# Loss of sticking selectivity in deep co-dosed features

## Conventions and premises

Two precursors A and B are dosed together. Species $i$ has molecular mass $M_i$, partial pressure $p_i$ outside the feature, and number density $n_{i0}=p_i/(k_BT)$. Its mean thermal speed is $\bar v_i=\sqrt{8k_BT/(\pi M_i)}$. Gas and walls share the temperature $T$.

The feature is a cylinder of diameter $d$ with its mouth at $z=0$. The following premises hold throughout.

- Molecules collide with the walls and not with each other, and A and B do not react together in the gas.
- Adsorption is irreversible. Each adsorbed molecule takes one of $s_0$ sites per unit wall area, and $\theta_i$ is the fraction of sites taken by species $i$.
- A molecule striking a wall with free sites sticks with a probability $\beta_i$, where $0<\beta_i\ll1$. A molecule that does not stick leaves at once, with the cosine law and thermal speeds.
- The density at the mouth stays at $n_{i0}$. The gas inside holds far fewer molecules than the walls take up, so the gas profile is steady at each position of the front.

All deposited ratios count molecules of A per molecule of B.

## Problem 1. The ratio on a flat surface

**Problem.** Find the deposited ratio on a flat surface exposed to both gases at constant pressure. Let site filling reduce both sticking probabilities by a common factor $h(\theta)$, with $\theta=\theta_A+\theta_B$.

**Solution.** Let $w$ be the velocity component towards the surface. The Maxwell distribution gives the impingement rate

$$
\Gamma_i=n_{i0}\int_0^\infty w\sqrt{\frac{M_i}{2\pi k_BT}}\;e^{-M_iw^2/(2k_BT)}\,dw=\frac{n_{i0}\bar v_i}{4}=\frac{p_i}{\sqrt{2\pi M_ik_BT}} .
$$

Species $i$ adsorbs at the rate $\beta_i h(\theta)\Gamma_i$. The factor $h$ cancels from the ratio of the two rates at every moment, so it also cancels from the ratio of the deposited amounts:

$$
R_{\rm flat}=\frac{\beta_A}{\beta_B}\,\frac{p_A}{p_B}\sqrt{\frac{M_B}{M_A}} .
$$

The flat surface therefore selects by the factor $\beta_A/\beta_B$.

## Problem 2. Diffusion along the feature

**Problem.** Derive the Knudsen diffusion coefficient $D_i$ of a long cylinder from the flights between wall collisions.

**Solution.** Let $\alpha$ be the angle between a flight and the cylinder axis. Let $\psi$ be the angle between the inward wall normal and the projection of the flight on the cross-section. The cosine of the emission angle is $\sin\alpha\cos\psi$, so the normalised cosine law reads

$$
dP=\frac{1}{\pi}\sin^2\!\alpha\,\cos\psi\;d\alpha\,d\psi,\qquad 0<\alpha<\pi,\quad -\frac{\pi}{2}<\psi<\frac{\pi}{2}.
$$

The projected chord has length $d\cos\psi$. The flight length is thus $c=d\cos\psi/\sin\alpha$, and the axial displacement is $\Delta z=d\cos\psi\cot\alpha$. Integration gives

$$
\langle c\rangle=d,\qquad \langle\Delta z\rangle=0,\qquad \langle\Delta z^2\rangle=\frac{d^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{2d^2}{3}.
$$

Speeds of emitted molecules are distributed as $v^3e^{-M_iv^2/(2k_BT)}$, independently of direction, which gives $\langle1/v\rangle=1/\bar v_i$. The mean flight time is therefore $d/\bar v_i$.

Successive flights are independent, so the axial variance grows by $\langle\Delta z^2\rangle$ per mean flight time. Equating this growth rate to $2D_i$ yields

$$
D_i=\frac{2d^2/3}{2d/\bar v_i}=\frac{d\,\bar v_i}{3}.
$$

The mass enters $D_i$ through $\bar v_i$, and the sticking probability does not enter.

## Problem 3. Gas uptake beyond a saturated stretch

**Problem.** The walls are full for $0<z<\ell$. Beyond $\ell$ they still have free sites, and there each species sticks with its constant probability $\beta_i$. Find the steady gas profile and the flux $J_i$ per unit cross-section into the feature. Treat the feature as unlimited beyond $\ell$.

**Solution.** A cylinder has wall area $4/d$ per unit volume. Beyond $\ell$ the loss per volume is $(4/d)\,\beta_in_i\bar v_i/4$, so

$$
D_i\frac{d^2n_i}{dz^2}=\frac{\beta_i\bar v_i}{d}\,n_i .
$$

The decaying solution is proportional to $e^{-(z-\ell)/\lambda_i}$, with the penetration length

$$
\lambda_i=\sqrt{\frac{D_id}{\beta_i\bar v_i}}=\frac{d}{\sqrt{3\beta_i}} .
$$

The mass has cancelled from $\lambda_i$. In the saturated stretch there is no loss, and the profile is linear. Continuity of density and flux at $\ell$ requires $(n_{i0}-n_i^*)/\ell=n_i^*/\lambda_i$, where $n_i^*=n_i(\ell)$. Hence

$$
n_i^*=n_{i0}\frac{\lambda_i}{\ell+\lambda_i},\qquad J_i=\frac{D_in_{i0}}{\ell+\lambda_i}.
$$

The ratio of the two uptakes is

$$
\frac{J_A}{J_B}=\frac{p_A}{p_B}\sqrt{\frac{M_B}{M_A}}\;\frac{\ell+\lambda_B}{\ell+\lambda_A}.
$$

At $\ell=0$ the last factor equals $\lambda_B/\lambda_A=\sqrt{\beta_A/\beta_B}$. The unfilled feature as a whole thus selects by the square root of the sticking ratio. For $\ell\gg\lambda_A,\lambda_B$ the last factor tends to 1.

## Problem 4. Composition behind an exhausting front

**Problem.** A front of constant shape moves into the feature. All sites behind it are full, and no gas gets past it. Its width is small compared with the distance $\ell$ from the mouth to its rear edge, and the gas densities $n_i^*$ at that edge satisfy $n_i^*/n_{i0}\to0$. Find the composition it leaves, without specifying how sticking depends on coverage inside the front.

**Solution.** While the front advances by $\delta$ in the time $\delta t$, it completes a wall area $\pi d\,\delta$. Everything that enters the front is deposited, so for each species

$$
\frac{\pi d^2}{4}J_i\,\delta t=\pi d\,\delta\,s_0\theta_i .
$$

Division of the two balances gives $\theta_A/\theta_B=J_A/J_B$. The full walls behind the front take up nothing, so the flux there is uniform and equals $J_i=D_i(n_{i0}-n_i^*)/\ell$. With $n_i^*/n_{i0}\to0$ the ratio becomes

$$
\boxed{R_{\rm deep}=\frac{D_An_{A0}}{D_Bn_{B0}}=\frac{p_A}{p_B}\sqrt{\frac{M_B}{M_A}}}
$$

Sticking probabilities have dropped out, because supply through the saturated stretch sets both deposition rates. Comparison with Problem 1 gives $R_{\rm flat}/R_{\rm deep}=\beta_A/\beta_B$.

## Problem 5. How the composition changes with depth

**Problem.** Let $\beta_i$ stay constant until the local sites are full and then drop to zero. Find the final local fraction $a=\theta_A$ at each depth, and show that $a/(1-a)$ runs from $R_{\rm flat}$ at the mouth to $R_{\rm deep}$.

**Solution.** With this rule the gas profile of Problem 3 applies at every front position $\ell(t)$. Ahead of the front all past deposition of species $i$ is proportional to $e^{-z/\lambda_i}$, so $\partial\theta_i/\partial z=-\theta_i/\lambda_i$. The filling rate at the front is

$$
g_i=\frac{\beta_i\bar v_in_i^*}{4s_0}=\frac{\beta_i\bar v_in_{i0}}{4s_0\,(1+\ell/\lambda_i)} .
$$

Write $b=1-a$ for the fraction of B at the front. Following the moving front,

$$
\frac{da}{dt}=g_A-\frac{a}{\lambda_A}\frac{d\ell}{dt},\qquad
\frac{db}{dt}=g_B-\frac{b}{\lambda_B}\frac{d\ell}{dt}.
$$

The sum vanishes because $a+b=1$, which fixes the front speed:

$$
\frac{d\ell}{dt}=\frac{g_A+g_B}{a/\lambda_A+b/\lambda_B}.
$$

Define $x=\ell/\lambda_B$, $q=\lambda_A/\lambda_B=\sqrt{\beta_B/\beta_A}$ and $f=g_A/(g_A+g_B)$. Elimination of time gives

$$
\frac{da}{dx}=f\,(1-a)-\frac{(1-f)\,a}{q},\qquad
f(x)=\frac{R_{\rm flat}(1+x)}{R_{\rm flat}(1+x)+1+x/q}.
$$

At the mouth both species fill sites at constant rates until saturation, so $a(0)=R_{\rm flat}/(1+R_{\rm flat})$. The equation is linear in $a$, and its solution is

$$
a(X)=a(0)\,e^{-m(X)}+\int_0^Xf(x)\,e^{m(x)-m(X)}\,dx ,
$$

where $m'(x)=f+(1-f)/q$ and $m(0)=0$. Integration of this rational function gives

$$
m(x)=\frac{R_{\rm flat}+q^{-2}}{R_{\rm flat}+q^{-1}}\,x-\frac{R_{\rm flat}(1-q^{-1})^2}{(R_{\rm flat}+q^{-1})^2}\ln\!\left(1+\frac{R_{\rm flat}+q^{-1}}{R_{\rm flat}+1}\,x\right).
$$

The slope $m'$ is a weighted mean of $1$ and $1/q$, so it stays above a positive bound and the memory of the mouth decays exponentially. For $x\to\infty$ the fraction $f$ tends to $f_\infty=R_{\rm flat}q/(1+R_{\rm flat}q)$. The composition then tends to the value at which $da/dx$ vanishes:

$$
\frac{a}{1-a}\to\frac{q f_\infty}{1-f_\infty}=R_{\rm flat}\,q^2=R_{\rm flat}\frac{\beta_B}{\beta_A}=R_{\rm deep}.
$$

The explicit moving front thus reproduces the limit of Problem 4.

## Problem 6. Titanium and aluminium precursors in a deep via

**Problem.** A via of diameter 100 nm and depth 40000 nm is dosed at 500 K with a model titanium precursor (A) and a model aluminium precursor (B), each at 10 Pa. Each molecule carries one metal atom, and both atoms stay on the wall. The assumed masses are 190 amu for A and 72 amu for B. The assumed sticking probabilities are 0.001 for A and 0.01 for B. Assume 4 sites per nm² and a common collision diameter of 0.7 nm. Find the Ti/Al ratio on a flat surface, at several depths and in the deep limit. Then find the pressure ratio that gives equal numbers of Ti and Al atoms in the deep limit.

**Solution.** *Premises.* The mean free path of the titanium precursor in the mixture is

$$
\Lambda_A=\frac{k_BT}{\pi\sigma^2\left(\sqrt2\,p_A+\sqrt{1+M_A/M_B}\;p_B\right)},
$$

with $\sigma$ the collision diameter. It equals 1.35 × 10⁵ nm, more than a hundred times the via diameter. For the aluminium precursor, exchange of the labels gives 1.73 × 10⁵ nm.

The gas in a filled stretch, taken at mouth density, amounts to the fraction $d\,n_{i0}/(4s_0\theta_i)$ of the adsorbed molecules of the same species. With the mouth coverage $a(0)$ this is 1.6 × 10⁻⁴ for titanium. With the deep-limit coverage $1/(1+R_{\rm deep})$ it is 1.5 × 10⁻⁵ for aluminium. Both values lie below one thousandth, in line with the steady gas profile.

*Penetration lengths.* Problem 3 gives $\lambda_A=$ 1830 nm and $\lambda_B=$ 577 nm.

The closed bottom at depth $L$ replaces the exponential profile by $\cosh[(L-z)/\lambda_i]$, which changes $\lambda_i$ in the flux formula to $\lambda_i\coth[(L-\ell)/\lambda_i]$. At $\ell=$ 20000 nm the factor for titanium exceeds 1 by 6 × 10⁻¹⁰, so the formulas for an unlimited feature serve down to this depth.

*Composition.* The flat-surface ratio is $R_{\rm flat}=$ 0.0616, and the deep limit is $R_{\rm deep}=$ 0.616. The integral of Problem 5 gives the local ratios between them.

| Depth (nm) | Local Ti/Al ratio | Local ratio divided by $R_{\rm deep}$ |
|---:|---:|---:|
| 0 | 0.0616 | 0.100 |
| 1000 | 0.158 | 0.257 |
| 5000 | 0.450 | 0.730 |
| 20000 | 0.578 | 0.939 |

The ratio rises with depth towards the limit. The weakly sticking titanium precursor is under-represented at the mouth. Deep in the via the front captures nearly all of the titanium precursor that the saturated stretch supplies, and the mass factor $\sqrt{M_B/M_A}$ remains.

The plot below shows the local Ti/Al ratio against depth at 500 K, with both precursors at 10 Pa and sticking probabilities of 0.001 for titanium and 0.01 for aluminium. Most of the rise from $R_{\rm flat}$ takes place within the first 5000 nm. The curve then flattens and is still slightly below $R_{\rm deep}$ at 20000 nm.

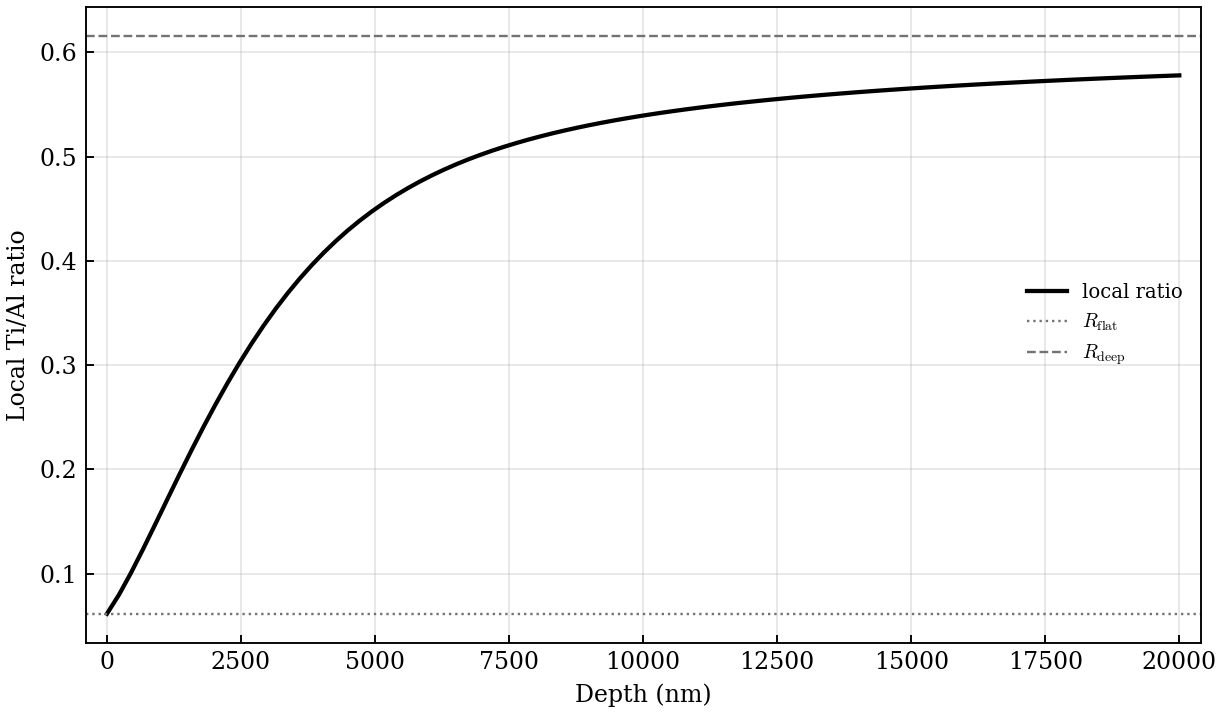

*Equal numbers of atoms.* Setting $R_{\rm deep}=1$ requires

$$
\frac{p_A}{p_B}=\sqrt{\frac{M_A}{M_B}},
$$

which equals 1.62 for the model precursors. At this pressure ratio a flat surface receives a Ti/Al ratio of $\beta_A/\beta_B=$ 0.100. A composition set on a flat surface is therefore not carried into the deep via when the two sticking probabilities differ.